\textbf{Question}

For a parabolic barrier with imaginary frequency $i\omega$ I have the tunnelling correction $\kappa=(u/2)/\sin(u/2)$, where $u=\hbar\omega/k_BT$. This is infinite at $u=2\pi$ and negative just beyond, although it should be a ratio of two positive rates. It does not contain the barrier height either.

How does one derive Bell's series, in which the thermal average is cut off at the energy of the reactants? Why is that series legitimate for $u>2\pi$, where the uncut integral does not exist? Each of its terms seems to bring in another pole, so is the result really finite? I would like to see it worked through for a proton passing between two oxygens in BaZrO$_3$.

\textbf{Answer}

The divergence comes from energies below the reactant level, which the uncut average includes. Once they are removed, $\kappa$ is a convergent integral at every $T>0$. The poles appear when that integral is written as the difference of two parts, and they cancel between the parts. The derivation below works with the convergent integral throughout, so it covers both sides of $u=2\pi$.

\textbf{Premises and conventions}

\begin{enumerate}
\item A particle of mass $m$ moves along one coordinate $x$, uncoupled from other degrees of freedom, in the potential
\begin{equation}
V(x)=V_0-\tfrac12 m\omega^2x^2,\qquad V_0>0,\quad \omega>0 .
\label{eq:V}
\end{equation}
Energies are measured from the reactant level, $E=0$.
\item The reactants supply a continuum of incident states with $E\ge0$ and none with $E<0$. The states have Boltzmann weights $e^{-\beta E}$, with $\beta=1/k_BT$ and $T>0$.
\item A particle incident with energy $E\ge 0$ crosses with the transmission probability $P(E)$ of the whole parabola. The truncation is thus made in the energy average, while the potential in the Schr\"odinger equation is left uncut.
\item The correction $\kappa$ is the ratio of the rate constant computed with $P(E)$ to the one computed with the classical step, which is $0$ for $E<V_0$ and $1$ for $E>V_0$. The same reactant partition function $Z$ is used in both.
\end{enumerate}

A momentum interval $dp$ holds $dp/2\pi\hbar$ states per unit length. They move with velocity $dE/dp$ and so carry the flux $dE/2\pi\hbar$. The two rate constants are therefore
\begin{equation}
k=\frac{1}{2\pi\hbar Z}\int_0^\infty P(E)\,e^{-\beta E}\,dE,
\qquad
k_{\rm cl}=\frac{e^{-\beta V_0}}{2\pi\hbar\beta Z},
\end{equation}
and their ratio is
\begin{equation}
\kappa=\beta e^{\beta V_0}\int_0^\infty P(E)\,e^{-\beta E}\,dE .
\label{eq:def}
\end{equation}

\textbf{1. The transmission probability}

With $z=x\sqrt{m\omega/\hbar}$ and $\varepsilon=(E-V_0)/\hbar\omega$, the Schr\"odinger equation for the potential \eqref{eq:V} becomes
\begin{equation}
\psi''+(z^2+2\varepsilon)\,\psi=0 .
\label{eq:schr}
\end{equation}
Consider the integral
\begin{equation}
\psi(z)=\int_0^{\infty} t^{s-1}K(z,t)\,dt,\qquad
K=e^{i(z^2/2+2zt+t^2)},\qquad s=\tfrac12-i\varepsilon .
\label{eq:psi}
\end{equation}
The path starts along the positive real axis and then goes to infinity in the direction $\arg t=\pi/4$, in which $K$ decays as a Gaussian. By Cauchy's theorem it does not matter where the path turns. Differentiation gives
\begin{equation}
\partial_z^2K+z^2K=(i-4zt-4t^2)K=2i\left(t\,\partial_tK+\tfrac12K\right).
\end{equation}
Multiply by $t^{s-1}$ and integrate by parts. The boundary term $t^sK$ vanishes at both ends, which leaves $\psi''+z^2\psi=2i(\tfrac12-s)\psi=-2\varepsilon\psi$. So \eqref{eq:psi} solves \eqref{eq:schr}.

For large $|z|$ the method of stationary phase gives two kinds of contribution. The first comes from the end point, where $t$ is of order $1/|z|$ and the $t^2$ in the exponent drops out at leading order. What remains is a gamma integral:
\begin{equation}
\psi_{\rm end}\simeq\Gamma(s)\,(-2iz)^{-s}\,e^{iz^2/2}.
\label{eq:end}
\end{equation}
Here $\arg(-2iz)$ is $-\pi/2$ for $z>0$ and $+\pi/2$ for $z<0$. The second comes from the stationary point $t=-z$, which lies on the positive axis for $z<0$ and is absent for $z>0$. Writing the phase as $-z^2/2+(t+z)^2$ and doing the Fresnel integral gives
\begin{equation}
\psi_{\rm st}\simeq\sqrt{\pi}\,e^{i\pi/4}\,|z|^{s-1}e^{-iz^2/2},\qquad z\to-\infty .
\label{eq:st}
\end{equation}

The factor $e^{iz^2/2}$ has local wave number $z$, so it moves away from the barrier on either side, and $e^{-iz^2/2}$ moves towards it. Hence \eqref{eq:st} is a wave incident from the left, and \eqref{eq:end} is the reflected wave for $z<0$ and the transmitted wave for $z>0$. Each carries a flux of magnitude $|z||\psi|^2$ in these units. With the reflection formula $|\Gamma(\tfrac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$, the three fluxes are
\begin{equation}
J_{\rm in}=\pi,\qquad
J_{\rm tr}=\frac{\pi e^{\pi\varepsilon}}{2\cosh\pi\varepsilon},\qquad
J_{\rm ref}=\frac{\pi e^{-\pi\varepsilon}}{2\cosh\pi\varepsilon}.
\end{equation}
They satisfy $J_{\rm tr}+J_{\rm ref}=J_{\rm in}$, and the ratio $J_{\rm tr}/J_{\rm in}$ is
\begin{equation}
P(E)=\frac{1}{1+\exp[2\pi(V_0-E)/\hbar\omega]} .
\label{eq:P}
\end{equation}

\textbf{2. The thermal average and the origin of the divergence}

Define
\begin{equation}
y=\frac{2\pi(V_0-E)}{\hbar\omega},\qquad
b=\frac{2\pi V_0}{\hbar\omega},\qquad
\lambda=\frac{u}{2\pi}=\frac{T_c}{T},\qquad
T_c=\frac{\hbar\omega}{2\pi k_B}.
\label{eq:vars}
\end{equation}
Then $\beta(V_0-E)=\lambda y$, $\beta\,dE=-\lambda\,dy$ and $\beta V_0=\lambda b$. The reactant level is at $y=b$, the barrier top at $y=0$, and $E\to\infty$ corresponds to $y\to-\infty$. Inserting \eqref{eq:P} in \eqref{eq:def} gives
\begin{equation}
\kappa=\lambda\int_{-\infty}^{b}\frac{e^{\lambda y}}{1+e^{y}}\,dy .
\label{eq:int}
\end{equation}
The integrand is positive and smaller than $e^{\lambda y}$, so
\begin{equation}
0<\kappa<e^{\lambda b}=e^{\beta V_0}.
\label{eq:bound}
\end{equation}
This already proves that $\kappa$ is positive and finite at every $T>0$. By dominated convergence it is also continuous in $\lambda$ for $\lambda>0$.

The logarithmic derivative of the integrand with respect to $y$ is $\lambda-1/(1+e^{-y})$. For $\lambda<1$ it vanishes at $y=\ln[\lambda/(1-\lambda)]$, and beyond this maximum the integrand decays as $e^{-(1-\lambda)y}$. For $\lambda\ge1$ the derivative is positive everywhere: on going down in energy, the Boltzmann factor gains more than the transmission loses. At and below the crossover temperature $T_c$ the integrand of \eqref{eq:int} is therefore largest at the cut $E=0$, and the integral diverges if $b$ is sent to infinity. That is the divergence you found at $u=2\pi$.

\textbf{3. Expansion on each side of the barrier top}

Split \eqref{eq:int} at $y=0$ and write $\kappa=\lambda(I_-+I_+)$, where $I_-$ covers $y<0$ (passage over the barrier) and $I_+$ covers $0<y<b$ (tunnelling). In each range there is a convergent geometric series:
\begin{equation}
\frac{1}{1+e^y}=\sum_{n=0}^\infty(-1)^ne^{ny}\quad(y<0),\qquad
\frac{1}{1+e^y}=\sum_{n=1}^\infty(-1)^{n+1}e^{-ny}\quad(y>0).
\end{equation}
Both series alternate with decreasing terms, so all their partial sums lie between $0$ and $1$. The function $e^{\lambda y}$ is integrable on $(-\infty,b)$ for every $\lambda>0$. Dominated convergence thus permits integration term by term, with no upper limit on $\lambda$:
\begin{equation}
I_-=\sum_{n=0}^\infty\frac{(-1)^n}{\lambda+n},\qquad
I_+=\sum_{n=1}^\infty(-1)^{n+1}g_n ,
\label{eq:Ipm}
\end{equation}
where
\begin{equation}
g_n=\int_0^b e^{(\lambda-n)y}\,dy=\frac{1-e^{(\lambda-n)b}}{n-\lambda}.
\label{eq:g}
\end{equation}
At $\lambda=n$ the integral in \eqref{eq:g} equals $b$, which is also the limit of the fraction. No term has a pole so far.

Now let $\lambda$ be a non-integer and separate the two pieces of each $g_n$. This is allowed because each resulting series converges. The one with terms $(-1)^{n+1}/(n-\lambda)$ converges by the Leibniz test, and the one containing $e^{(\lambda-n)b}$ converges geometrically because $b>0$. The pieces that do not contain $b$ combine with $I_-$ into the partial-fraction expansion of the cosecant, valid for any non-integer $\lambda$:
\begin{equation}
\frac1\lambda+\sum_{n=1}^\infty(-1)^n\left(\frac{1}{\lambda+n}+\frac{1}{\lambda-n}\right)=\frac{\pi}{\sin\pi\lambda}.
\end{equation}
Multiplying by $\lambda$ and adding the remaining pieces gives $\kappa=\kappa_\infty-S$, with
\begin{equation}
\kappa_\infty=\frac{\pi\lambda}{\sin\pi\lambda},\qquad
S=\sum_{n=1}^\infty(-1)^{n+1}\frac{\lambda}{n-\lambda}\,e^{(\lambda-n)b}.
\label{eq:parts}
\end{equation}
In the original variables this is Bell's series:
\begin{equation}
\boxed{\;\kappa=\frac{u/2}{\sin(u/2)}-\sum_{n=1}^\infty(-1)^{n+1}\frac{u}{2\pi n-u}\,
\exp\!\left[\frac{(u-2\pi n)V_0}{\hbar\omega}\right]\;}
\label{eq:bell}
\end{equation}
It holds under premises 1 to 4 for every $u>0$ that is not a multiple of $2\pi$.

For $\lambda<1$ the two parts have separate meanings. Integrating the geometric series for $y>0$ from $b$ to infinity gives
\begin{equation}
\lambda\int_b^\infty\frac{e^{\lambda y}}{1+e^y}\,dy=S\qquad(\lambda<1).
\label{eq:tail}
\end{equation}
So $S$ is the contribution of the excluded energies $E<0$, and $\kappa_\infty$ is the uncut average. For $\lambda>1$ the integral in \eqref{eq:tail} diverges and this reading is lost. Equation \eqref{eq:bell} still holds, since its derivation did not use that integral.

\textbf{4. Cancellation of the poles}

Let $j$ be a positive integer and put $\lambda=j+\delta$. Since $\sin\pi\lambda=(-1)^j\sin\pi\delta$,
\begin{equation}
\kappa_\infty=(-1)^j\lambda\left[\frac1\delta+O(\delta)\right].
\end{equation}
The term $n=j$ of $-S$ is
\begin{equation}
-(-1)^{j+1}\frac{\lambda}{-\delta}\,e^{\delta b}=-(-1)^j\,\frac{\lambda\,e^{\delta b}}{\delta},
\end{equation}
and the remaining terms have a sum that is regular at $\delta=0$. The two singular pieces have opposite residues, and together they give
\begin{equation}
(-1)^j\lambda\left[\frac{1-e^{\delta b}}{\delta}+O(\delta)\right]\;\longrightarrow\;(-1)^{j+1}jb
\qquad(\delta\to0).
\end{equation}
Because $\kappa$ is continuous, the limit of \eqref{eq:bell} is its value at $u=2\pi j$:
\begin{equation}
\kappa(u=2\pi j)=(-1)^{j+1}jb-\sum_{n\ge1,\;n\ne j}(-1)^{n+1}\frac{j}{n-j}\,e^{(j-n)b}.
\label{eq:pole}
\end{equation}
For $j=1$ the sum is the series of a logarithm, and
\begin{equation}
\kappa(T_c)=b+\ln\!\left(1+e^{-b}\right)=\ln\!\left(1+e^{b}\right).
\label{eq:Tc}
\end{equation}
The same value follows directly from \eqref{eq:int}, whose integrand at $\lambda=1$ is the derivative of $\ln(1+e^y)$. For $j=2$, \eqref{eq:pole} gives $\kappa(T_c/2)=2[e^b-\ln(1+e^b)]$.

\textbf{5. Truncation error and limits}

For $n>\lambda$ the terms of $S$ alternate in sign and decrease in magnitude. If the sum is stopped after $N$ terms, with $N+1>\lambda$, the Leibniz bound on the error $\Delta_N$ is the first omitted term:
\begin{equation}
|\Delta_N|<\frac{\lambda}{N+1-\lambda}\,e^{-(N+1-\lambda)b}.
\label{eq:err}
\end{equation}

Above $T_c$, \eqref{eq:tail} and the case $N=0$ of \eqref{eq:err} give
\begin{equation}
0<\kappa_\infty-\kappa<\frac{\lambda}{1-\lambda}\,e^{-(1-\lambda)b}.
\end{equation}
Your formula is thus an upper bound for $u<2\pi$, and it is the limit of $\kappa$ as $V_0/\hbar\omega\to\infty$ at fixed $u<2\pi$. This is why it contains no barrier height. Its expansion for small $u$ is the Wigner correction, $\kappa_\infty=1+u^2/24+O(u^4)$.

For $1<\lambda<2$ the sine term is negative. The first term of $-S$ is then positive and equals
\begin{equation}
\frac{\lambda}{\lambda-1}\,e^{(\lambda-1)b}=\frac{\lambda}{\lambda-1}\,e^{\beta V_0}\,e^{-b}.
\end{equation}
At fixed $\lambda$ it grows exponentially with $b$, while $\kappa_\infty$ stays constant and the rest of the series tends to zero by \eqref{eq:err}. Its factor $e^{\beta V_0}$ cancels the Arrhenius factor of $k_{\rm cl}$ and leaves the tunnelling factor $e^{-b}$ in its place.

For $T\to0$, substitute $w=\beta E$ in \eqref{eq:def}. Since $0<P<1$, dominated convergence gives
\begin{equation}
\kappa\,e^{-\beta V_0}=\int_0^\infty P(w/\beta)\,e^{-w}\,dw\;\longrightarrow\;P(0)=\frac{1}{1+e^b}.
\end{equation}
So $\kappa$ is finite at each positive temperature, as \eqref{eq:bound} requires, and grows as $P(0)\,e^{\beta V_0}$ when $T\to0$.

\textbf{6. A model of proton transfer in BaZrO$_3$}

The compiled lattice constant of cubic BaZrO$_3$ is $a=$ 4.191~\AA\ (Evaestov 2010). With Zr at the centre of the cubic perovskite cell, the oxygens occupy the face centres, so neighbouring oxygens are $a/\sqrt2=$ 2.96~\AA\ apart.

As a model, hold the oxygens fixed at this distance at all temperatures and let a proton, $m=m_p$, move on the straight line between them. Assume an O--H bond length $r=$ 1.0~\AA\ at either end and a barrier height $V_0=$ 0.40~eV. The numbers that follow rest on these assumptions and belong to the model, not to the material.

The proton travels a distance $d=a/\sqrt2-2r=$ 0.963~\AA. Fix the curvature by requiring the parabola \eqref{eq:V} to reach the reactant level at $x=\pm d/2$. Then $V_0=m_p\omega^2d^2/8$, or
\begin{equation}
\omega=\sqrt{\frac{8V_0}{m_pd^2}} .
\end{equation}
This gives $\hbar\omega=$ 120~meV, and from \eqref{eq:vars} $b=$ 21.0 and $T_c=$ 220.9~K. The table follows from \eqref{eq:parts}, with \eqref{eq:Tc} for the row at $T_c$.

\begin{center}
\begin{tabular}{ccrrr}
\hline
$T$ (K) & $\lambda$ & $\kappa_\infty$ & $S$ & $\kappa=\kappa_\infty-S$\\
\hline
300 & 0.736 & 3.14 & 0.01 & 3.13\\
250 & 0.884 & 7.76 & 0.66 & 7.11\\
225 & 0.982 & 53.93 & 36.76 & 17.17\\
220.9 & 1 & pole & pole & 21.01\\
200 & 1.105 & -10.76 & -95.01 & 84.24\\
180 & 1.227 & -5.89 & -639.95 & 634.06\\
\hline
\end{tabular}
\end{center}

The bound \eqref{eq:err} for $N=1$ increases with $\lambda$ and is below the last printed digit even in the coldest row, so one term of the series suffices for this table.

At 300~K the cut lowers the correction by 0.35 per cent. At 225~K, just above $T_c$, the uncut formula is too large by a factor of 3.1. At $T_c$ both parts are infinite, and $\kappa$ takes the finite value 21.0. In the two rows below $T_c$ both parts are negative, and their difference is positive: at 180~K the model proton crosses 634 times as fast as classical passage over the same barrier allows.

Towards low energy the integrand of the thermal average dies away at 300 K, levels off at $T_c$ and keeps growing at 180 K, as the plot of $P(E)\,e^{\beta(V_0-E)}$ for $V_0=$ 0.40 eV and $\hbar\omega=$ 120 meV shows. The integral of each curve to the right of the cut at $E=0$, multiplied by $\beta$, is $\kappa$ and is finite in all three cases. The uncut average also takes in the whole continuation to the left, which adds only the small amount $S$ at 300 K but is infinite at and below $T_c$.

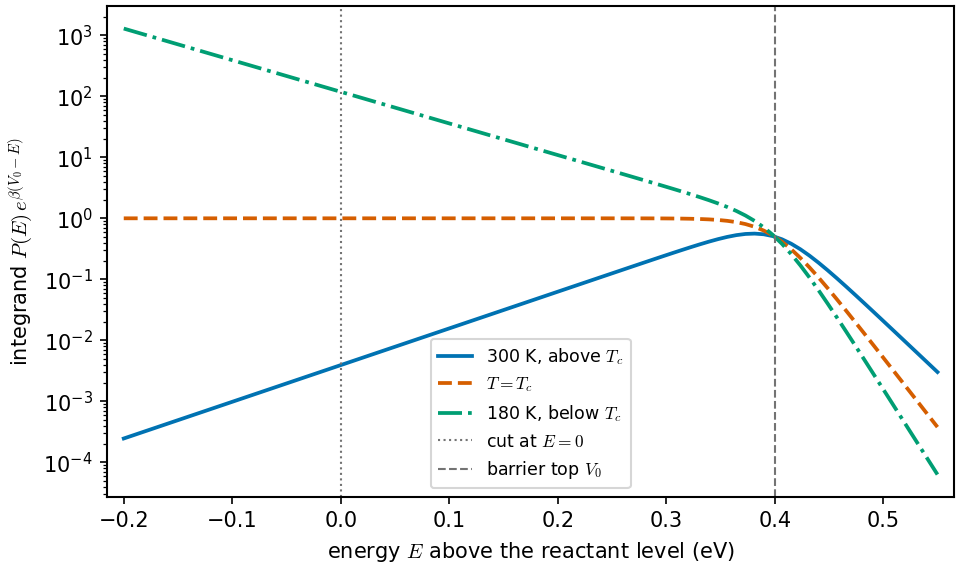

